# Appendix A. Unimodular equivalence of the hierarchy and Jain states

## A.1 Premises and conventions

Let $n\ge1$ and $p\ge1$ be integers. The Jain state has $n$ filled composite-fermion levels and $2p$ vortices attached to each electron. The hierarchy state considered here has $n$ generations with exponents $(2p+1,2,\dots,2)$. We prove from three premises that the two are one Chern–Simons theory, written in two bases of an integer lattice.

**Premise 1 (fields).** Spin-polarised electrons of charge $-e$ form a gapped fluid on a closed oriented surface $\Sigma$ of Euler characteristic $\chi$. At energies below the gap the fluid is described by $n$ compact $U(1)$ gauge fields, collected in a column of one-forms $a=(a^1,\dots,a^n)^T$. Compactness means that each holonomy $\oint a^I$ is defined modulo $2\pi$ and that the fluxes

$$N_I=\frac{1}{2\pi}\int_\Sigma da^I \tag{A1}$$

are integers. The flux $N_I$ is the number of particles in condensate $I$, and $\mathbf N$ denotes the column of these numbers.

**Premise 2 (action).** The action has the Wen–Zee form

$$\frac{S}{\hbar}=\int\Big[-\frac{1}{4\pi}\,a^TK\wedge da+\frac{1}{2\pi}\,(t\,\mathcal A+s\,\omega)^T\wedge da\Big]+\sum_\alpha l_\alpha^T\oint_{\Gamma_\alpha}a . \tag{A2}$$

Here $K$ is a symmetric invertible integer matrix, the charge vector $t$ has integer entries, and the spin vector $s$ has integer or half-integer entries. Quasiparticle $\alpha$ follows the worldline $\Gamma_\alpha$ and carries a label $l_\alpha\in\mathbb Z^n$. Every integer label is allowed.

**Premise 3 (the two states).** Each state is defined by its flux count on the sphere, stated in Section A.4. Its triple $(K,t,s)$ is read off by matching that count to the flux balance that follows from (A2).

The one-form $\mathcal A$ is the electromagnetic potential multiplied by $-e/\hbar$, and $\omega$ is the spin connection of $\Sigma$. The orientation is chosen so that the number of flux quanta $N_\phi=\frac{1}{2\pi}\int_\Sigma d\mathcal A$ is positive. The Gauss–Bonnet theorem gives $\frac{1}{2\pi}\int_\Sigma d\omega=\chi$, with $\chi=2$ on the sphere. We write $\mathbf 1$ for the unit matrix and $\mathbf e_1,\dots,\mathbf e_n$ for the standard unit columns.

## A.2 The topological data

### Flux balance, filling factor and shift

The time components of $a$ enter (A2) linearly and act as Lagrange multipliers. Varying them and integrating the resulting constraint over $\Sigma$ gives

$$K\mathbf N=t\,N_\phi+s\,\chi+l_{\rm tot}, \tag{A3}$$

where $l_{\rm tot}$ is the sum of the labels present. Row $I$ of this equation is the flux balance of condensate $I$. The coefficient of $\mathcal A_0$ in (A2) is the electron density, so the electron number is $N=t^T\mathbf N$. Multiplying (A3) by $t^TK^{-1}$ yields

$$N=\nu\Big(N_\phi+\frac{\chi}{2}\,\mathcal S\Big)+t^TK^{-1}l_{\rm tot}, \tag{A4}$$

with the filling factor $\nu$, taken to be nonzero, and the shift $\mathcal S$ defined by

$$\nu=t^TK^{-1}t,\qquad \nu\mathcal S=2\,t^TK^{-1}s . \tag{A5}$$

On a sphere without quasiparticles, (A4) reads $N_\phi=N/\nu-\mathcal S$.

### Response and braiding

Take closed worldlines in a region of spacetime where all fields are single-valued one-forms and boundary terms vanish. For each worldline choose a one-form $\beta_\alpha$ such that $d\beta_\alpha$ is $2\pi$ times the delta-function two-form on $\Gamma_\alpha$. Then

$$\oint_{\Gamma_\alpha}a=\frac{1}{2\pi}\int\beta_\alpha\wedge da,\qquad \int\beta_\alpha\wedge d\beta_\gamma=4\pi^2L_{\alpha\gamma},$$

where $L_{\alpha\gamma}$ is the linking number. The self-linking number $L_{\alpha\alpha}$ is defined by a framing of the worldline. All sources now combine into the column $b=t\,\mathcal A+s\,\omega+\sum_\alpha l_\alpha\beta_\alpha$, which enters the action as $\frac{1}{2\pi}\int b^T\wedge da$.

Substitute $a=K^{-1}b+\tilde a$. The terms linear in $\tilde a$ cancel after an integration by parts, and the terms quadratic in $b$ have the total coefficient $-\frac{1}{4\pi}+\frac{1}{2\pi}=\frac{1}{4\pi}$:

$$\frac S\hbar=-\frac{1}{4\pi}\int\tilde a^TK\wedge d\tilde a+\frac{1}{4\pi}\int b^TK^{-1}\wedge db . \tag{A6}$$

The first term contains none of the sources. Expanding the second gives

$$\begin{aligned}\frac{S_{\rm eff}}{\hbar}={}&\frac{1}{4\pi}\int\big(\nu\,\mathcal A\wedge d\mathcal A+\nu\mathcal S\,\mathcal A\wedge d\omega+\kappa\,\omega\wedge d\omega\big)\\&+\sum_\alpha\oint_{\Gamma_\alpha}\big(q_{l_\alpha}\mathcal A+\lambda_{l_\alpha}\omega\big)+\sum_\alpha\theta_{l_\alpha}L_{\alpha\alpha}+\sum_{\alpha<\gamma}\Theta_{l_\alpha l_\gamma}L_{\alpha\gamma},\end{aligned} \tag{A7}$$

with the coefficients

$$\begin{gathered}\kappa=s^TK^{-1}s,\qquad q_l=t^TK^{-1}l,\qquad \lambda_l=s^TK^{-1}l,\\ \theta_l=\pi\,l^TK^{-1}l,\qquad \Theta_{lm}=2\pi\,l^TK^{-1}m .\end{gathered} \tag{A8}$$

A quasiparticle with label $l$ thus carries the electron number $q_l$, hence the electric charge $-eq_l$, and couples to curvature with strength $\lambda_l$. We define the positive sense of braiding as the one that raises the linking numbers. An exchange of two identical quasiparticles in this sense gives the phase $\theta_l$, and a full circuit of $l$ around $m$ gives $\Theta_{lm}$.

On a flat surface in a field of magnitude $B$, the first term of (A7) fixes the electron density $\rho$ and the Hall conductance. For a gapped, rotationally invariant fluid, Read's relation gives the Hall viscosity in terms of the shift. In magnitude,

$$\rho=\frac{\nu eB}{h},\qquad \sigma_{\rm H}=\frac{\nu e^2}{h},\qquad \eta_{\rm H}=\frac{\hbar\rho\,\mathcal S}{4}. \tag{A9}$$

### Anyon types and torus degeneracy

A label $l=Kx$ with $x\in\mathbb Z^n$ has $\Theta_{lm}=2\pi x^Tm$, a multiple of $2\pi$ for every $m$. Conversely, if $\Theta_{lm}$ is a multiple of $2\pi$ for each $m=\mathbf e_I$, then $K^{-1}l$ is an integer vector. The labels that braid trivially with all others, called local, therefore form the lattice $K\mathbb Z^n$. Anyon types are labels modulo local ones, and they form the group

$$G=\mathbb Z^n/K\mathbb Z^n,\qquad |G|=|\det K| . \tag{A10}$$

The order follows because a unit cell of $K\mathbb Z^n$ has volume $|\det K|$.

On a torus with coordinates $\xi_1,\xi_2$ of unit period, the constraint makes $\tilde a$ flat, so that $\tilde a=u\,d\xi_1+v\,d\xi_2$ up to a gauge transformation. With the orientation (time, $\xi_1$, $\xi_2$), the first term of (A6) reduces to the Lagrangian $\frac{\hbar}{2\pi}u^TK\dot v$, up to a total time derivative. Canonical quantisation gives $[v^I,u^J]=2\pi i\,(K^{-1})_{IJ}$. The gauge-invariant operators $U_l=e^{il^Tu}$ and $V_m=e^{im^Tv}$ then obey

$$U_lV_m=e^{i\Theta_{lm}}\,V_mU_l . \tag{A11}$$

Operators with local labels commute with all the others and are numbers in an irreducible representation. Acting on a common eigenvector of the $U_l$, the operator $V_m$ produces another one, and two such vectors have the same eigenvalues precisely when their labels $m$ differ by a local label. The representation therefore has dimension $|\det K|$, which is the ground-state degeneracy on the torus.

By the **topological data** of $(K,t,s)$ we mean the numbers $\nu$, $\mathcal S$ and $\kappa$, the functions $q$, $\lambda$, $\theta$ and $\Theta$ on the labels, the group $G$, the torus degeneracy, and the signature $c$. The signature is the number of positive minus the number of negative eigenvalues of $K$.

## A.3 Invariance under a change of lattice basis

**Lemma.** An integer matrix $W$ maps $\mathbb Z^n$ one-to-one onto itself precisely when $\det W=\pm1$.

*Proof.* If the map is onto, the preimages of the $\mathbf e_I$ are the columns of an integer inverse. The integers $\det W$ and $\det W^{-1}$ then have product 1, so each is $\pm1$. Conversely, if $\det W=\pm1$, Cramer's rule expresses $W^{-1}$ as $\pm$ the matrix of transposed cofactors, whose entries are integers. ∎

Such matrices are called unimodular. They form the group $GL(n,\mathbb Z)$, and those with determinant $+1$ form $SL(n,\mathbb Z)$.

**Theorem 1.** For unimodular $W$, the relabelling

$$K'=WKW^T,\qquad t'=Wt,\qquad s'=Ws,\qquad l'=Wl \tag{A12}$$

is a change of variables in (A2) and preserves all topological data.

*Proof.* Define new gauge fields by $a=W^Ta'$. Their fluxes are

$$\mathbf N'=(W^T)^{-1}\mathbf N . \tag{A13}$$

By the lemma, applied to $W^T$, the column $\mathbf N'$ runs once through $\mathbb Z^n$ when $\mathbf N$ does. The same holds for the integer vectors by which large gauge transformations shift the holonomies, in units of $2\pi$. The fields $a'$ thus satisfy Premise 1, and their configurations correspond one-to-one to those of $a$.

Substitution into the terms of (A2) gives

$$a^TK\wedge da=a'^T(WKW^T)\wedge da',$$

$$t^Ta=(Wt)^Ta',\qquad s^Ta=(Ws)^Ta',\qquad l^Ta=(Wl)^Ta' .$$

The action keeps its form, with the primed quantities of (A12). The matrix $K'$ is symmetric, integer and invertible, the vectors $t'$ and $2s'$ are integer, and $l'$ runs once through $\mathbb Z^n$. Premise 2 therefore holds for the primed theory.

The inverse matrix transforms as $K'^{-1}=(W^T)^{-1}K^{-1}W^{-1}$. For any two columns $y$ and $z$,

$$(Wy)^TK'^{-1}(Wz)=y^TW^T(W^T)^{-1}K^{-1}W^{-1}Wz=y^TK^{-1}z . \tag{A14}$$

Each quantity in (A5) and (A8) is built from this bilinear form, with $y$ and $z$ taken from $t$, $s$ and the labels. All of them are unchanged.

The local lattice transforms as $K'\mathbb Z^n=WK(W^T\mathbb Z^n)=W(K\mathbb Z^n)$. Hence $l\mapsto Wl$ carries local labels onto local labels and induces an isomorphism of $G$ onto $G'$. By (A14) it also preserves the algebra (A11), and the degeneracies agree:

$$\det K'=(\det W)^2\det K=\det K . \tag{A15}$$

Finally, $K'$ is congruent to $K$ over the real numbers, so Sylvester's law of inertia gives $c'=c$. ∎

Unimodularity is needed for this conclusion. An integer matrix with $|\det W|>1$ still satisfies (A14) and so preserves $\nu$ and $\mathcal S$, but it multiplies the number of anyon types by $(\det W)^2$.

## A.4 The two states

### The Jain state

On a sphere threaded by $N_\phi^*\ge0$ flux quanta, the $I$-th Landau level, with $I=1$ the lowest, has $N_\phi^*+2I-1$ orbitals. The Jain state is defined by filling the levels $I=1,\dots,n$ with composite fermions and multiplying by a Jastrow factor with a zero of order $2p$ for each pair of particles. This factor has degree $2p(N-1)$ in each coordinate and adds that number of flux quanta. With $N_I$ particles in level $I$, the count is

$$N_I=N_\phi^*+2I-1,\qquad N_\phi^*=N_\phi-2p(N-1),\qquad N=\sum_{J=1}^nN_J . \tag{A16}$$

Eliminating $N_\phi^*$ gives

$$N_I+2p\sum_{J=1}^nN_J=N_\phi+2\Big(p+I-\frac12\Big). \tag{A17}$$

A hole in level $I$ lowers the left side by one relative to the right side. We assign it the label $-\mathbf e_I$, which fixes the normalisation of row $I$. Comparison with (A3) at $\chi=2$ then yields

$$K_{\rm cf}=\mathbf 1+2p\,C,\qquad t_{\rm cf}=(1,\dots,1)^T,\qquad (s_{\rm cf})_I=p+I-\frac12 , \tag{A18}$$

where $C=t_{\rm cf}t_{\rm cf}^T$ is the matrix with all entries equal to 1.

### The hierarchy state

A Laughlin state of $M$ particles with exponent $r$ occupies a sphere with $r(M-1)$ flux quanta. Each quasielectron lowers this number by one, and each quasihole raises it by one. Let $M_I$ be the number of particles in generation $I$, and set $M_{n+1}=0$.

The first generation consists of the $M_1=N$ electrons. They form a Laughlin state with exponent $2p+1$ that contains $M_2$ quasielectrons. For $I\ge2$, generation $I$ consists of the quasielectrons of generation $I-1$. They are treated as bosons that see one flux quantum for each particle of generation $I-1$, and they form a Laughlin state with exponent 2 that contains $M_{I+1}$ quasielectrons. The count is

$$\begin{aligned}N_\phi&=(2p+1)(M_1-1)-M_2,\\ M_{I-1}&=2(M_I-1)-M_{I+1},\qquad 2\le I\le n .\end{aligned} \tag{A19}$$

Collecting the particle numbers on the left gives

$$\begin{aligned}(2p+1)M_1-M_2&=N_\phi+(2p+1),\\ -M_{I-1}+2M_I-M_{I+1}&=2 .\end{aligned} \tag{A20}$$

A quasihole in generation $I$ lowers the left side of row $I$ by one relative to the right side and is assigned the label $-\mathbf e_I$. Comparison with (A3) at $\chi=2$ yields

$$K_{\rm h}=\begin{pmatrix}2p+1&-1&&\\-1&2&\ddots&\\&\ddots&\ddots&-1\\&&-1&2\end{pmatrix},\qquad t_{\rm h}=\begin{pmatrix}1\\0\\\vdots\\0\end{pmatrix},\qquad s_{\rm h}=\begin{pmatrix}p+\frac12\\1\\\vdots\\1\end{pmatrix}. \tag{A21}$$

## A.5 The equivalence

**Theorem 2.** Let $W$ be the matrix whose rows are $w_I^T$, with

$$w_1=\mathbf e_1,\qquad w_I=\mathbf e_I-\mathbf e_{I-1}\quad(2\le I\le n). \tag{A22}$$

Then $W\in SL(n,\mathbb Z)$, and the relabelling (A12) carries $(K_{\rm cf},t_{\rm cf},s_{\rm cf})$ onto $(K_{\rm h},t_{\rm h},s_{\rm h})$. No other unimodular matrix does so.

*Proof.* The matrix $W$ is integer and lower triangular with unit diagonal, so $\det W=1$. Acting on a column, it keeps the first entry and replaces each later entry by its difference from the preceding one.

The entries of $t_{\rm cf}$ all equal 1, so their differences vanish and $Wt_{\rm cf}=\mathbf e_1=t_{\rm h}$. The entries of $s_{\rm cf}$ start at $p+\frac12$ and increase in steps of 1, so $Ws_{\rm cf}=(p+\frac12,1,\dots,1)^T=s_{\rm h}$.

For the matrix, use $C=t_{\rm cf}t_{\rm cf}^T$ to write

$$WK_{\rm cf}W^T=WW^T+2p\,(Wt_{\rm cf})(Wt_{\rm cf})^T=WW^T+2p\,\mathbf e_1\mathbf e_1^T . \tag{A23}$$

The entries of $WW^T$ are the scalar products of the vectors (A22):

$$w_I^Tw_J=\begin{cases}1,&I=J=1,\\2,&I=J\ge2,\\-1,&|I-J|=1,\\0,&|I-J|\ge2 .\end{cases}$$

The last term of (A23) raises the first diagonal entry from 1 to $2p+1$ and leaves the other entries unchanged. The result is $K_{\rm h}$.

For uniqueness, let $\tilde W$ be a unimodular matrix with the same effect. Then $P=W^{-1}\tilde W$ is an integer matrix that fixes the Jain triple. Since $Pt_{\rm cf}=t_{\rm cf}$, we have $PCP^T=C$, and the condition $PK_{\rm cf}P^T=K_{\rm cf}$ reduces to $PP^T=\mathbf 1$. An orthogonal integer matrix has a single nonzero entry, equal to $\pm1$, in each row and column. The condition $Pt_{\rm cf}=t_{\rm cf}$ makes all these signs positive, so $P$ is a permutation. The entries of $s_{\rm cf}$ are distinct, so $Ps_{\rm cf}=s_{\rm cf}$ forces $P=\mathbf 1$. ∎

Every permutation matrix fixes $K_{\rm cf}$ and $t_{\rm cf}$. The same argument therefore shows that $n!$ unimodular matrices carry the pair $(K_{\rm cf},t_{\rm cf})$ onto $(K_{\rm h},t_{\rm h})$, and that the spin vector selects one of them.

The transformation also relates the particle numbers of the two constructions. Summing (A22) gives $\mathbf e_I=w_1+\dots+w_I$, so $W^{-1}$ has entries 1 on and below the diagonal and 0 above it. Equation (A13) becomes

$$M_I=\sum_{J=I}^nN_J . \tag{A24}$$

Generation $I$ of the hierarchy thus contains as many particles as the composite-fermion levels $I,\dots,n$ together. For $n=2$ and $p=1$, Theorem 2 reads

$$\begin{pmatrix}1&0\\-1&1\end{pmatrix}\begin{pmatrix}3&2\\2&3\end{pmatrix}\begin{pmatrix}1&-1\\0&1\end{pmatrix}=\begin{pmatrix}3&-1\\-1&2\end{pmatrix}.$$

## A.6 The common topological data

### Evaluation in the Jain basis

Put $D=2pn+1$. Since $Ct_{\rm cf}=n\,t_{\rm cf}$, the vector $t_{\rm cf}$ is an eigenvector of $K_{\rm cf}$ with eigenvalue $D$. The $n-1$ directions orthogonal to it are annihilated by $C$ and have eigenvalue 1. Using $C^2=nC$ to verify the inverse, we obtain

$$\det K_{\rm cf}=D,\qquad c=n,\qquad K_{\rm cf}^{-1}=\mathbf 1-\frac{2p}{D}\,C,\qquad K_{\rm cf}^{-1}t_{\rm cf}=\frac{t_{\rm cf}}{D}. \tag{A25}$$

Decompose the spin vector as $s_{\rm cf}=(p+\frac n2)\,t_{\rm cf}+\delta$, with $\delta_I=I-\frac{n+1}{2}$. The entries of $\delta$ sum to zero, so $K_{\rm cf}^{-1}\delta=\delta$, and their squares sum to $n(n^2-1)/12$. Equations (A5) and (A8) give

$$\nu=\frac{n}{2pn+1},\qquad \mathcal S=n+2p,\qquad \kappa=\frac{\nu\mathcal S^2}{4}+\frac{n(n^2-1)}{12}. \tag{A26}$$

To classify the anyons, assign to each label the integer $k=t_{\rm cf}^Tl$. A local label $K_{\rm cf}x$ has $k=D\,t_{\rm cf}^Tx$, so $k$ modulo $D$ defines a homomorphism from $G$ to $\mathbb Z_D$. It is onto, because $\mathbf e_n$ has $k=1$. Both groups have order $D$, so it is an isomorphism, and $G$ is cyclic. From (A25),

$$q_l=\frac kD,\qquad \frac{\theta_l}{\pi}=l^Tl-\frac{2p\,k^2}{D}\equiv k^2\Big(1-\frac{2p}{D}\Big)\pmod 2 . \tag{A27}$$

The last step uses $l^Tl\equiv k\equiv k^2\pmod2$, which holds because an integer and its square have the same parity. The smallest nonzero charge has magnitude $e/D$. A label with $k=D$ carries one electron and has $\theta_l/\pi\equiv D(D-2p)$, an odd number, so it is a fermion.

### Evaluation in the hierarchy basis

The tridiagonal form gives the same values directly. Let $d_j$ be the determinant of the $j\times j$ matrix with 2 on the diagonal and $-1$ next to it. Expansion along the first row gives $d_j=2d_{j-1}-d_{j-2}$, with $d_0=1$ and $d_1=2$, so that $d_j=j+1$. For $n\ge2$ the same expansion of $K_{\rm h}$ gives

$$\det K_{\rm h}=(2p+1)\,d_{n-1}-d_{n-2}=(2p+1)n-(n-1)=D . \tag{A28}$$

The filling factor is the first diagonal entry of $K_{\rm h}^{-1}$, which equals $d_{n-1}/D$ by Cramer's rule. Repeated use of $d_j/d_{j-1}=2-d_{j-2}/d_{j-1}$ turns this ratio into a continued fraction with $n-1$ entries equal to 2:

$$\nu=\cfrac{1}{2p+1-\cfrac{1}{2-\cfrac{1}{\ddots-\cfrac12}}}=\frac{n}{2pn+1}. \tag{A29}$$

Multiplication by $K_{\rm h}$ shows that $K_{\rm h}^{-1}t_{\rm h}=(n,n-1,\dots,1)^T/D$: the first row gives (A28), and the other rows are second differences of a linear sequence and vanish. The scalar product with $2s_{\rm h}$ is

$$\nu\mathcal S=\frac{(2p+1)n+n(n-1)}{D}=\nu\,(n+2p),$$

in agreement with (A26).

### The role of the spin vector

Equal $K$ and $t$ do not imply equivalence of the triples. Keep $K_{\rm cf}$ and $t_{\rm cf}$, but take $s=(p+\frac12)\,t_{\rm cf}$. This is the result of the count (A16) with $2I-1$ replaced by 1, that is, for $n$ distinguishable species that each fill their lowest level. By (A5) its shift is $2p+1$. For $n\ge2$ this differs from $n+2p$, and by Theorem 1 no relabelling connects this triple to (A18) or (A21).

## A.7 Illustration: $\nu=2/9$ in low-density GaAs

Consider a GaAs electron layer of density 5 × 10¹⁰ cm$^{-2}$, and assume that at $\nu=2/9$ it forms a spin-polarised, rotationally invariant fluid obeying Premises 1–3 with $n=2$ and $p=2$. The two descriptions are

$$K_{\rm cf}=\begin{pmatrix}5&4\\4&5\end{pmatrix},\qquad t_{\rm cf}=\begin{pmatrix}1\\1\end{pmatrix},\qquad s_{\rm cf}=\begin{pmatrix}5/2\\7/2\end{pmatrix},$$

$$K_{\rm h}=\begin{pmatrix}5&-1\\-1&2\end{pmatrix},\qquad t_{\rm h}=\begin{pmatrix}1\\0\end{pmatrix},\qquad s_{\rm h}=\begin{pmatrix}5/2\\1\end{pmatrix}.$$

The matrix that connects them and the two inverses are

$$W=\begin{pmatrix}1&0\\-1&1\end{pmatrix},\qquad K_{\rm cf}^{-1}=\frac19\begin{pmatrix}5&-4\\-4&5\end{pmatrix},\qquad K_{\rm h}^{-1}=\frac19\begin{pmatrix}2&1\\1&5\end{pmatrix}.$$

Either basis gives $\nu=2/9$, $\mathcal S=6$, $\kappa=5/2$, $c=2$ and nine ground states on the torus. The quasiparticle data (A8), evaluated with either label, are as follows.

| Jain label $l^T$ | Hierarchy label $(Wl)^T$ | $q_l$ | $\theta_l/\pi$ | $\lambda_l$ |
|---|---|---|---|---|
| $(0,1)$ | $(0,1)$ | $1/9$ | $5/9$ | $5/6$ |
| $(1,0)$ | $(1,-1)$ | $1/9$ | $5/9$ | $-1/6$ |
| $(1,1)$ | $(1,0)$ | $2/9$ | $2/9$ | $2/3$ |
| $(5,4)$ | $(5,-1)$ | $1$ | $5$ | $5/2$ |

The first two rows have the same $k$ and belong to one anyon type. The third is the quasielectron of the first hierarchy generation, which in the Jain basis has one unit in each level. The fourth is the local label $K_{\rm cf}\mathbf e_1$, a fermion with the charge of an electron.

On a sphere with 100 electrons, (A4) requires 444 flux quanta. Solving (A3) in the Jain basis puts 49 composite fermions in the lower level and 51 in the upper one. Solving it in the hierarchy basis gives 100 electrons and 51 condensed quasielectrons, as (A24) demands.

The number of particles in each condensate, obtained from (A3) on a sphere without quasiparticles, is plotted against $N$ for $n=2$ and $p=2$; only even $N$ gives integer occupations. The first hierarchy generation contains all the electrons, while the second shares the line $M_2=N_2=N/2+1$ with the upper composite-fermion level and lies two particles above the lower level, $N_1=N/2-1$. This splitting comes from the spin vector: the inequivalent choice $s=(p+\frac12)\,t_{\rm cf}$ would put $N/2$ particles in each species.

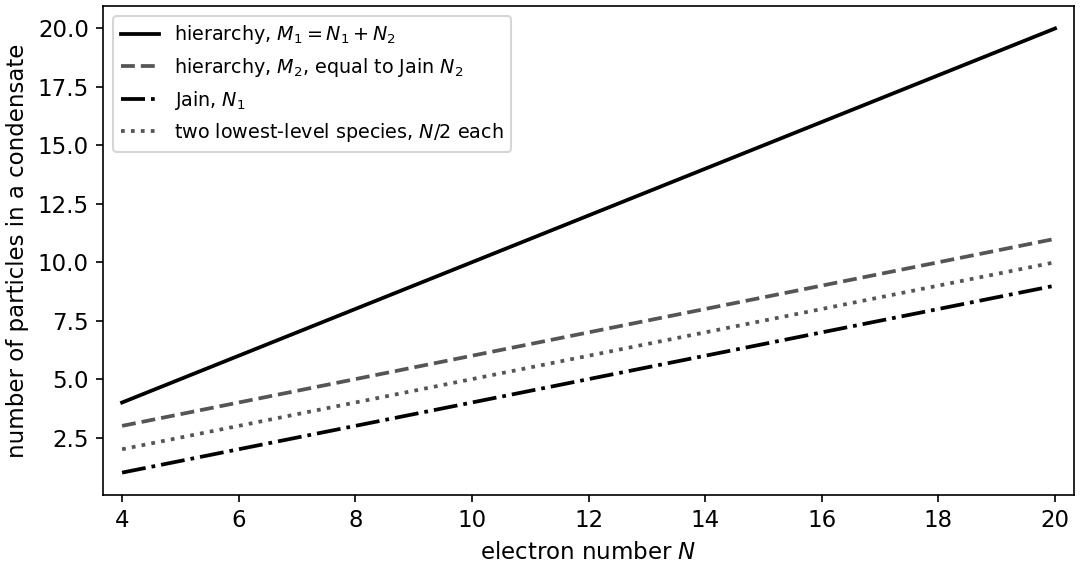

At the stated density, (A9) places the state at a field of 9.31 T. The Hall resistance $1/\sigma_{\rm H}$ is 1.162 × 10⁵ Ω, and the Hall viscosity is 7.91 × 10⁻²⁰ kg/s.

At fixed electron number, (A4) and (A27) show that one additional flux quantum changes the total $k$ by $-n=-2$. In a periodic square of side 1000 nm, this corresponds to a field increase of 4.14 mT, and the change can be carried by two quasiholes of charge $+e/9$. We model them as point charges at a distance $R$ in a uniform medium with the static dielectric constant of GaAs, whose compiled value at 300 K is 12.87 (Rakita 2019) and is assumed to hold in the layer. With this value for $\epsilon$ and $R$ equal to 100 nm, their repulsion $(e/9)^2/(4\pi\epsilon\epsilon_0R)$ in the model is 0.0138 meV, the same in the Jain and hierarchy descriptions.